\section*{Defocus at which a weak phase defect prints most strongly}

\subsection*{Question}

A clear region of a transmission mask contains one small transparent defect, such as a polishing pit in the blank. The defect shifts the phase of the light by $\phi$ over a region whose area at wafer scale is $A$. The mask is illuminated coherently along the axis at wavelength $\lambda$ and is imaged in air by a lens of numerical aperture $\mathrm{NA}$.

\begin{enumerate}
\item[(a)] State the premises of a scalar paraxial model and find the phase of a pit of depth $d$.
\item[(b)] Find the field at the centre of the defect image as a function of the defocus $z$.
\item[(c)] Obtain the central contrast of a weak, point-like defect and bound the terms that are dropped.
\item[(d)] Find the defocus at which this contrast is largest, and show that no other point of the image departs further from the clear-field intensity.
\item[(e)] For a circular defect, find the leading corrections due to finite phase and finite size.
\item[(f)] Evaluate the results for a pit 15 nm deep at $\lambda=365$ nm and $\mathrm{NA}=0.4$.
\end{enumerate}

\subsection*{(a) Premises and the phase of a pit}

\begin{enumerate}
\item[P1.] \emph{Illumination.} The field is scalar and monochromatic, with time factor $e^{-i\omega t}$. A wave travelling along $+z$ in air then varies as $e^{2\pi i z/\lambda}$, and a longer optical path gives a larger phase. The mask is lit by a single plane wave along the axis.
\item[P2.] \emph{Thin mask.} The mask multiplies the incident field by a transmission $t(\mathbf r)$, equal to $1$ in the clear field and to $e^{i\phi}$ in the defect region $D$. The transverse position $\mathbf r$ is referred to the wafer: for a reduction ratio $M$, mask lengths are divided by $M$ and mask areas by $M^2$, while the phase is unchanged. The origin is the centroid of $D$.
\item[P3.] \emph{Lens.} The lens is free of aberrations. It passes with equal weight all spatial frequencies $\boldsymbol\nu$ of magnitude $\nu\le\nu_c=\mathrm{NA}/\lambda$ and blocks the others.
\item[P4.] \emph{Paraxial propagation in air.} The image space has refractive index $1$, and the axial wave number is expanded to second order in $\lambda\nu$. The defocus $z$ is the distance of the observation plane from the plane of best focus, counted positive in the direction of propagation, away from the lens.
\item[P5.] \emph{Point-like defect.} If $b$ is the greatest distance of a point of $D$ from the origin, then $\eta=(\pi b\,\mathrm{NA}/\lambda)^2\ll1$.
\item[P6.] \emph{Weak defect.} The phase, in radians, satisfies $0<|\phi|\ll1$.
\end{enumerate}

The image field $E$ is normalised so that a mask without the defect gives $E=1$. We define the signal $S$ and the central contrast $C$ by
\begin{equation}
S(\mathbf r,z)=|E(\mathbf r,z)|^2-1,\qquad C(z)=|S(\mathbf 0,z)|.
\label{eq:def}
\end{equation}
Thus $C$ is the departure of the central intensity from the clear-field intensity, as a fraction of the latter. A positive $S$ is a bright spot and a negative $S$ a dark spot. The defect is said to print most strongly where $C$ is largest.

Let the blank have refractive index $n$, and let the pit have a flat floor at depth $d$. Over this depth the light beside the pit travels in the blank and gains the optical path $nd$, whereas the light through the pit travels in air and gains $d$. By P1 the phase of the pit relative to its surroundings is
\begin{equation}
\phi=-\frac{2\pi(n-1)d}{\lambda}.
\label{eq:pit}
\end{equation}
For $n>1$ a pit has negative phase. A bump of the same material and of height $d$ has the opposite phase.

\subsection*{(b) The field at the centre of the image}

\paragraph{Step 1: the spectrum of the mask.}
Let $s(\mathbf r)$ equal $1$ inside $D$ and $0$ outside. By P2,
\begin{equation}
t(\mathbf r)=1+(e^{i\phi}-1)\,s(\mathbf r).
\end{equation}
The first term is the unperturbed clear field, and the second is the source of the wave scattered by the defect. The Fourier transform with kernel $e^{-2\pi i\boldsymbol\nu\cdot\mathbf r}$ is
\begin{equation}
T(\boldsymbol\nu)=\delta(\boldsymbol\nu)+(e^{i\phi}-1)\,A\,F(\boldsymbol\nu),\qquad
F(\boldsymbol\nu)=\frac1A\int_D e^{-2\pi i\boldsymbol\nu\cdot\mathbf r}\,d^2r .
\label{eq:spec}
\end{equation}
The form factor $F$ is an average of numbers of unit modulus, so $|F|\le1$, and $F(\mathbf 0)=1$.

\paragraph{Step 2: defocus.}
Behind the lens, the component of frequency $\boldsymbol\nu$ is a plane wave with transverse wave number $2\pi\nu$ and total wave number $2\pi/\lambda$. Its axial wave number is therefore
\begin{equation}
k_z=\frac{2\pi}{\lambda}\sqrt{1-\lambda^2\nu^2}\approx\frac{2\pi}{\lambda}-\pi\lambda\nu^2 ,
\label{eq:kz}
\end{equation}
where the second form is P4. Over the distance $z$ the component gains the phase $k_zz$. The part $2\pi z/\lambda$ is common to all components and cancels from the intensity, so we drop it. What remains is the factor $e^{-i\pi\lambda z\nu^2}$.

\paragraph{Step 3: the sum over the pupil.}
By P3 the image field is the sum of the components with $\nu\le\nu_c$, each multiplied by its defocus factor. The delta function lies at the centre of the pupil, where that factor is $1$, so the clear field is the same in every plane. Hence
\begin{equation}
E(\mathbf r,z)=1+(e^{i\phi}-1)\,A\int_{\nu\le\nu_c}F(\boldsymbol\nu)\,
e^{2\pi i\boldsymbol\nu\cdot\mathbf r}\,e^{-i\pi\lambda z\nu^2}\,d^2\nu .
\label{eq:field}
\end{equation}

\paragraph{Step 4: dimensionless variables.}
Let $\theta$ be the azimuth in the pupil and put $\tau=\nu^2/\nu_c^2$, which runs from $0$ to $1$. Then $d^2\nu=\nu\,d\nu\,d\theta=\frac12\nu_c^2\,d\tau\,d\theta$. Define
\begin{equation}
q=\frac{\pi A\,\mathrm{NA}^2}{\lambda^2},\qquad
u=\frac{\pi z\,\mathrm{NA}^2}{2\lambda}.
\label{eq:qu}
\end{equation}
The number $q$ is the defect area times the pupil area $\pi\nu_c^2$. The defocus phase becomes $\pi\lambda z\nu^2=2u\tau$, so $2u$ is the phase lag at the edge of the pupil. At $\mathbf r=\mathbf 0$ the integral over $\theta$ gives $2\pi\bar F(\tau)$, where $\bar F$ is the azimuthal average of $F$, and \eqref{eq:field} reduces to
\begin{equation}
E(\mathbf 0,z)=1+(e^{i\phi}-1)\,q\,H(u),\qquad
H(u)=\int_0^1\bar F(\tau)\,e^{-2iu\tau}\,d\tau .
\label{eq:centre}
\end{equation}
This result rests on P1 to P4 and holds for any phase and any size of the defect. Since $|F|\le1$, we also have $|H|\le1$.

\subsection*{(c) Contrast of a weak, point-like defect}

\paragraph{Step 5: the point-like limit.}
For real $x$, Taylor's theorem gives $|e^{-ix}-1+ix|\le x^2/2$. Apply this in \eqref{eq:spec} with $x=2\pi\boldsymbol\nu\cdot\mathbf r$. The term linear in $x$ integrates to zero because the origin is the centroid, and $|x|\le2\pi\nu b$ throughout $D$. Therefore
\begin{equation}
|F-1|\le\tfrac12(2\pi\nu b)^2=2\eta\tau .
\end{equation}
Under P5 we may thus replace $\bar F$ by $1$, and $H$ by
\begin{equation}
H_0(u)=\int_0^1e^{-2iu\tau}\,d\tau=\frac{1-e^{-2iu}}{2iu}=e^{-iu}\,\frac{\sin u}{u}.
\label{eq:H0}
\end{equation}
The error obeys $|H-H_0|\le\int_0^12\eta\tau\,d\tau=\eta$ at every defocus. Moreover $D$ lies within a circle of radius $b$, so $A\le\pi b^2$ and $q\le\eta$. A point-like defect therefore has small $q$.

\paragraph{Step 6: the weak-phase limit.}
For any complex $w$, $|1+w|^2-1=2\,\mathrm{Re}\,w+|w|^2$. With \eqref{eq:centre} this gives
\begin{equation}
S(\mathbf 0,z)=2q\,\mathrm{Re}\bigl[(e^{i\phi}-1)H\bigr]+q^2\,|e^{i\phi}-1|^2\,|H|^2 .
\label{eq:S}
\end{equation}
The first term is the interference of the scattered wave with the clear field, and the second is the intensity of the scattered wave itself. Under P6 we keep the first order in $\phi$: we replace $e^{i\phi}-1$ by $i\phi$ and drop the second term. Since $\mathrm{Re}(ie^{-iu})=\sin u$, inserting \eqref{eq:H0} yields
\begin{equation}
S(\mathbf 0,z)=2\phi q\,g(u),\qquad
g(u)=\int_0^1\sin(2u\tau)\,d\tau=\frac{\sin^2u}{u},
\label{eq:lin}
\end{equation}
with $g(0)=0$. The central contrast is
\begin{equation}
\boxed{\,C=2|\phi|\,q\,\frac{\sin^2u}{|u|}\,}
\label{eq:C}
\end{equation}

\paragraph{Step 7: the size of the dropped terms.}
Write $e^{i\phi}-1=i\phi+R$, where $|R|\le\phi^2/2$. Then
\begin{equation}
(e^{i\phi}-1)H=i\phi H_0+i\phi(H-H_0)+RH .
\end{equation}
The last two terms contribute at most $2|\phi|q\eta$ and $\phi^2q$ to \eqref{eq:S}. Because $|e^{i\phi}-1|\le|\phi|$, the second term of \eqref{eq:S} is at most $\phi^2q^2$. Adding the three bounds,
\begin{equation}
\bigl|S(\mathbf 0,z)-2\phi q\,g(u)\bigr|\le|\phi|\,q\,\bigl[\,2\eta+|\phi|(1+q)\,\bigr].
\label{eq:bound}
\end{equation}
The bound is independent of $z$, and under P5 and P6 it is small compared with the scale $2|\phi|q$ of the signal.

\paragraph{Consequences.}
At best focus the first-order scattered field $i\phi q$ is in quadrature with the clear field, and the first-order signal vanishes. Defocus turns the scattered field through the angle $-u$, which brings a fraction $\sin u$ of it into line with the clear field, but it also multiplies its amplitude by $\sin u/u$. The function $g$ is the product of these two factors.

Since $g$ is odd and is non-negative for $u>0$, the first-order signal \eqref{eq:lin} has the sign of $\phi z$ wherever it is not zero. To this order a pit, with $\phi<0$, gives a bright centre on the lens side of focus ($z<0$) and a dark centre beyond focus ($z>0$). For a bump the two sides are interchanged.

\subsection*{(d) The defocus of greatest contrast}

\paragraph{Step 8: the stationary points.}
The contrast \eqref{eq:C} is even in $u$, so it suffices to maximise $g$ for $u>0$. Its derivative is
\begin{equation}
g'(u)=\frac{\sin u}{u^2}\,\bigl(2u\cos u-\sin u\bigr).
\label{eq:gp}
\end{equation}
The zeros of $\sin u$ give $g=0$ and are minima. The bracket cannot vanish where $\cos u=0$, because there $|\sin u|=1$. We may therefore divide by $\cos u$, and the remaining stationary points satisfy
\begin{equation}
\boxed{\,\tan u=2u\,}
\label{eq:tan}
\end{equation}

\paragraph{Step 9: the choice of root.}
The function $\tan u-2u$ vanishes at $u=0$ and has the derivative $1/\cos^2u-2$. It therefore falls on $(0,\pi/4)$, rises on $(\pi/4,\pi/2)$, and tends to $+\infty$ as $u$ approaches $\pi/2$. It has a single zero $u_*$ in $(0,\pi/2)$, and this zero lies above $\pi/4$.

The bracket in \eqref{eq:gp} is positive for $0<u<u_*$ and negative for $u_*<u<\pi/2$. It stays negative on $[\pi/2,\pi)$, where $\cos u\le0$ and $\sin u>0$. Hence $g$ rises from $0$ to its value at $u_*$ and falls back to $0$ at $\pi$. For $u\ge\pi$,
\begin{equation}
g(u)\le\frac1\pi<\frac2\pi=g(\pi/2)<g(u_*).
\label{eq:global}
\end{equation}
The first positive root of \eqref{eq:tan} thus gives the global maximum, and the later roots give weaker ones.

\paragraph{Step 10: the value of the root.}
The map $u\mapsto\arctan2u$ sends the interval $[\pi/4,\pi/2]$ into itself. Its slope there is $2/(1+4u^2)$, which is at most $2/(1+\pi^2/4)<1$. By the contraction theorem its iterates converge to the fixed point $u_*$. Starting from $\pi/2$ they are 1.2626, 1.1937, 1.1741, and so on, with the limit
\begin{equation}
u_*=1.1656.
\end{equation}
Solving the second of \eqref{eq:qu} for $z$, the defect prints most strongly at $z=\pm z_*$, where
\begin{equation}
\boxed{\,z_*=\frac{2u_*}{\pi}\,\frac{\lambda}{\mathrm{NA}^2}=0.742\,\frac{\lambda}{\mathrm{NA}^2}\,}
\label{eq:zstar}
\end{equation}
At this defocus the phase lag $2u_*$ at the pupil edge corresponds to a path difference of $u_*/\pi=0.371$ wavelengths.

\paragraph{Step 11: the height of the maximum.}
From \eqref{eq:tan}, $\sin^2u_*=4u_*^2/(1+4u_*^2)$. Consequently
\begin{equation}
g_*=g(u_*)=\frac{4u_*}{1+4u_*^2}=0.7246,\qquad
C_{\max}=2g_*|\phi|\,q=1.449\,|\phi|\,q .
\label{eq:Cmax}
\end{equation}
The phase and the area of the defect set the height of the maximum but do not enter its position \eqref{eq:zstar}. For a pit, \eqref{eq:pit} and \eqref{eq:qu} give
\begin{equation}
C_{\max}=4\pi^2g_*\,(n-1)\,\frac{A\,d\;\mathrm{NA}^2}{\lambda^3},
\label{eq:Cpit}
\end{equation}
so weak, point-like pits with the same product $Ad$ print equally strongly, whatever their shape. Step 9 also settles the case of a limited focus range $|z|\le z_0$. If $z_0<z_*$, the contrast is greatest at the ends of the range; otherwise it reaches $C_{\max}$ within the range.

\paragraph{Step 12: points away from the centre.}
Set $F=1$ in \eqref{eq:field} and keep $\mathbf r$ general. The azimuthal average of $e^{2\pi i\boldsymbol\nu\cdot\mathbf r}$ is the Bessel function $J_0(2\pi\nu r)$. Repeating Step 6 gives, to first order in $\phi$,
\begin{equation}
S(\mathbf r,z)=2\phi q\int_0^1J_0\bigl(2\pi\nu_cr\sqrt\tau\,\bigr)\sin(2u\tau)\,d\tau .
\end{equation}
This vanishes everywhere for $u=0$. For $u\ne0$ put $X=2|u|$ and use $|J_0|\le1$:
\begin{equation}
|S(\mathbf r,z)|\le\frac{2|\phi|q}{X}\int_0^X|\sin x|\,dx .
\end{equation}
Write $X=k\pi+y$, with $k$ a non-negative integer and $0\le y<\pi$. The integral then equals $2k+1-\cos y$. By \eqref{eq:global}, $2<\pi g_*$, and by the definition of $g$, $1-\cos y=y\,g(y/2)\le y\,g_*$. The integral is therefore at most $g_*(k\pi+y)=g_*X$, and
\begin{equation}
|S(\mathbf r,z)|\le2g_*|\phi|\,q=C_{\max}.
\end{equation}
To this order no point in any plane departs further from the clear-field intensity than the centre does at $z=\pm z_*$.

\subsection*{(e) Leading corrections for a circular defect}

\paragraph{Step 13: the signal at finite phase and size.}
Let $D$ be a disc of wafer-scale radius $a$, so that $A=\pi a^2$ and $\eta=q=(\pi a\nu_c)^2$. Then $2\pi\nu a=2\sqrt{q\tau}$, and \eqref{eq:spec} becomes
\begin{equation}
F=\frac{2}{a^2}\int_0^aJ_0(2\pi\nu r)\,r\,dr
=\frac{J_1(2\sqrt{q\tau}\,)}{\sqrt{q\tau}}
=1-\frac{q\tau}{2}+\frac{(q\tau)^2}{2!\,3!}-\frac{(q\tau)^3}{3!\,4!}+\cdots .
\label{eq:disc}
\end{equation}
Since $F$ is real, $H=H_c-iH_s$, where $H_c$ and $H_s$ are the integrals of $F\cos2u\tau$ and $F\sin2u\tau$ over $0\le\tau\le1$. With $|e^{i\phi}-1|^2=2(1-\cos\phi)$, equation \eqref{eq:S} reads
\begin{equation}
S(\mathbf 0,z)=2q\bigl[H_s\sin\phi-(1-\cos\phi)H_c\bigr]+2q^2(1-\cos\phi)\bigl(H_c^2+H_s^2\bigr).
\label{eq:full}
\end{equation}
In the point-like limit at best focus, $H_c=1$ and $H_s=0$, so that
\begin{equation}
S(\mathbf 0,0)=-2q(1-q)(1-\cos\phi).
\label{eq:focus}
\end{equation}
The defect thus leaves in focus a dark spot of second order in $\phi$.

\paragraph{Step 14: expansion.}
Define
\begin{equation}
c(u)=\int_0^1\cos(2u\tau)\,d\tau=\frac{\sin2u}{2u},\qquad
m(u)=\int_0^1\tau\sin(2u\tau)\,d\tau=-\tfrac12c'(u).
\end{equation}
By \eqref{eq:disc}, $H_s=g-qm/2+O(q^2)$ and $H_c=c+O(q)$. Expanding \eqref{eq:full} in $\phi$ and $q$ gives
\begin{equation}
S(\mathbf 0,z)=2\phi q\Bigl[g(u)-\frac\phi2\,c(u)-\frac q2\,m(u)+O(\phi^2,\phi q,q^2)\Bigr].
\label{eq:exp}
\end{equation}
Let $u_0=\pm u_*$ be either unperturbed extremum and $u_0+\delta u$ the perturbed one. Setting the derivative of the bracket to zero and using $g'(u_0)=0$, we find to first order
\begin{equation}
g''(u_0)\,\delta u=\frac\phi2\,c'(u_0)+\frac q2\,m'(u_0).
\label{eq:du}
\end{equation}

\paragraph{Step 15: the coefficients.}
Since $\tan u_0=2u_0$, we have $\sin2u_0=4u_0/(1+4u_0^2)$ and $\cos2u_0=(1-4u_0^2)/(1+4u_0^2)$. When \eqref{eq:gp} is differentiated at $u_0$, the term that contains the undifferentiated bracket vanishes, which leaves
\begin{equation}
g''(u_0)=\frac{\sin u_0}{u_0^2}\,(\cos u_0-2u_0\sin u_0)=-\frac{2(4u_0^2-1)}{u_0(1+4u_0^2)} .
\end{equation}
Direct substitution gives
\begin{equation}
c(u_0)=\frac{2}{1+4u_0^2},\qquad
c'(u_0)=\frac{\cos2u_0}{u_0}-\frac{\sin2u_0}{2u_0^2}=-\frac1{u_0}.
\end{equation}
The identity $(uc)''=-4uc$ implies $c''=-4c-2c'/u$, and hence
\begin{equation}
m(u_0)=\frac1{2u_0},\qquad m'(u_0)=-\frac{1}{u_0^2(1+4u_0^2)} .
\end{equation}

\paragraph{Step 16: the corrected extrema.}
Inserting these values into \eqref{eq:du} places the two extrema at
\begin{equation}
u_\pm=\pm u_*+\frac{4u_*^2+1}{4(4u_*^2-1)}\,\phi\pm\frac{q}{4u_*(4u_*^2-1)}
=\pm u_*+0.363\,\phi\pm0.0484\,q .
\label{eq:upm}
\end{equation}
Because $g$ is stationary at $u_0$, the shift changes the bracket of \eqref{eq:exp} in second order. To first order the extreme signals follow by evaluating that bracket at $\pm u_*$:
\begin{equation}
S_\pm=\pm2\phi q\,g_*\Bigl[1\mp\frac{\phi}{4u_*}-\frac{1+4u_*^2}{16u_*^2}\,q\Bigr].
\label{eq:Spm}
\end{equation}
A finite phase moves both extrema in the same direction, towards the lens for a pit. It also makes the dark extremum stronger than the bright one, since the dark one is that for which $\pm\phi<0$. A finite size moves the extrema apart and weakens both. As $\phi$ and $q$ tend to zero, \eqref{eq:zstar} and \eqref{eq:Cmax} are recovered.

\subsection*{(f) Numerical illustration}

The given values are $d=15$ nm, $\lambda=365$ nm and $\mathrm{NA}=0.4$. For the model blank we assume a refractive index $n=1.5$. We further assume a circular, flat-bottomed pit of diameter 600 nm on the mask and a reduction ratio $M=4$. The phase, the contrasts and the corrections below rest on these assumed parameters and belong to the model; the leading-order defocus $z_*$ does not depend on them.

At wafer scale the pit has the radius $a=75$ nm. Equations \eqref{eq:pit} and \eqref{eq:qu} give
\begin{equation}
\phi=-0.129\ \mathrm{rad},\qquad q=\eta=0.0667,
\end{equation}
which are the two small parameters of P5 and P6. The unit of defocus is $\lambda/\mathrm{NA}^2=2281$ nm, so \eqref{eq:zstar} and \eqref{eq:Cmax} yield
\begin{equation}
z_*=1693\ \mathrm{nm},\qquad C_{\max}=1.25\,\% .
\end{equation}
By \eqref{eq:bound}, the leading-order signal is in error by at most 0.23\,\% of the clear-field intensity at any defocus. At best focus \eqref{eq:focus} gives a contrast of 0.104\,\%, so $C_{\max}$ is 12 times the in-focus value.

According to \eqref{eq:upm}, the finite phase moves both extrema by 68 nm towards the lens, and the finite size moves each outwards by 5 nm. The table compares three levels of calculation. Its last row is obtained by locating the extrema of \eqref{eq:full} numerically, with the four terms of the form factor written out in \eqref{eq:disc}.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{Bright extremum} & \multicolumn{2}{c}{Dark extremum}\\
 & $z$ (nm) & $S$ (\%) & $z$ (nm) & $S$ (\%)\\
\hline
Leading order, \eqref{eq:zstar} and \eqref{eq:Cmax} & $-1693$ & $1.247$ & $1693$ & $-1.247$\\
Corrected, \eqref{eq:upm} and \eqref{eq:Spm} & $-1765$ & $1.188$ & $1629$ & $-1.257$\\
Numerical, \eqref{eq:full} & $-1763$ & $1.192$ & $1632$ & $-1.251$\\
\hline
\end{tabular}
\end{center}

The corrected values agree with the numerical ones to within $1\,\%$ of each entry. All three rows rest on P4. By \eqref{eq:kz}, the ratio of the unexpanded defocus phase to the paraxial one is $2/(1+\sqrt{1-\lambda^2\nu^2})$, which here rises from $1$ at the centre of the pupil to 1.044 at its edge.

The leading-order signal \eqref{eq:lin} is compared in the figure with the signal \eqref{eq:full} at finite phase and size, both plotted against the defocus for this pit, with $\phi=-0.129$ rad and $q=0.0667$. The leading-order curve is odd in $z$, with a bright extremum at $-z_*$, a dark one at $+z_*$ and much weaker ones further out. The full curve follows it closely, but it is slightly dark at best focus, its two main extrema lie a little nearer the lens, and the bright one is weaker than the dark one.

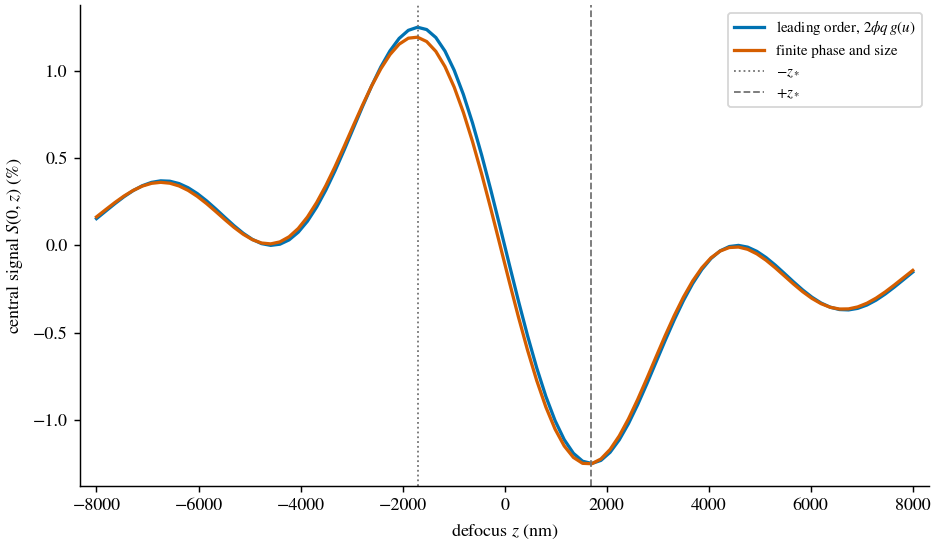

To leading order in the paraxial model, the pit therefore prints most strongly at 1693 nm on either side of best focus, with a central contrast of 1.25\,\%: as a bright spot on the lens side and as a dark spot beyond focus.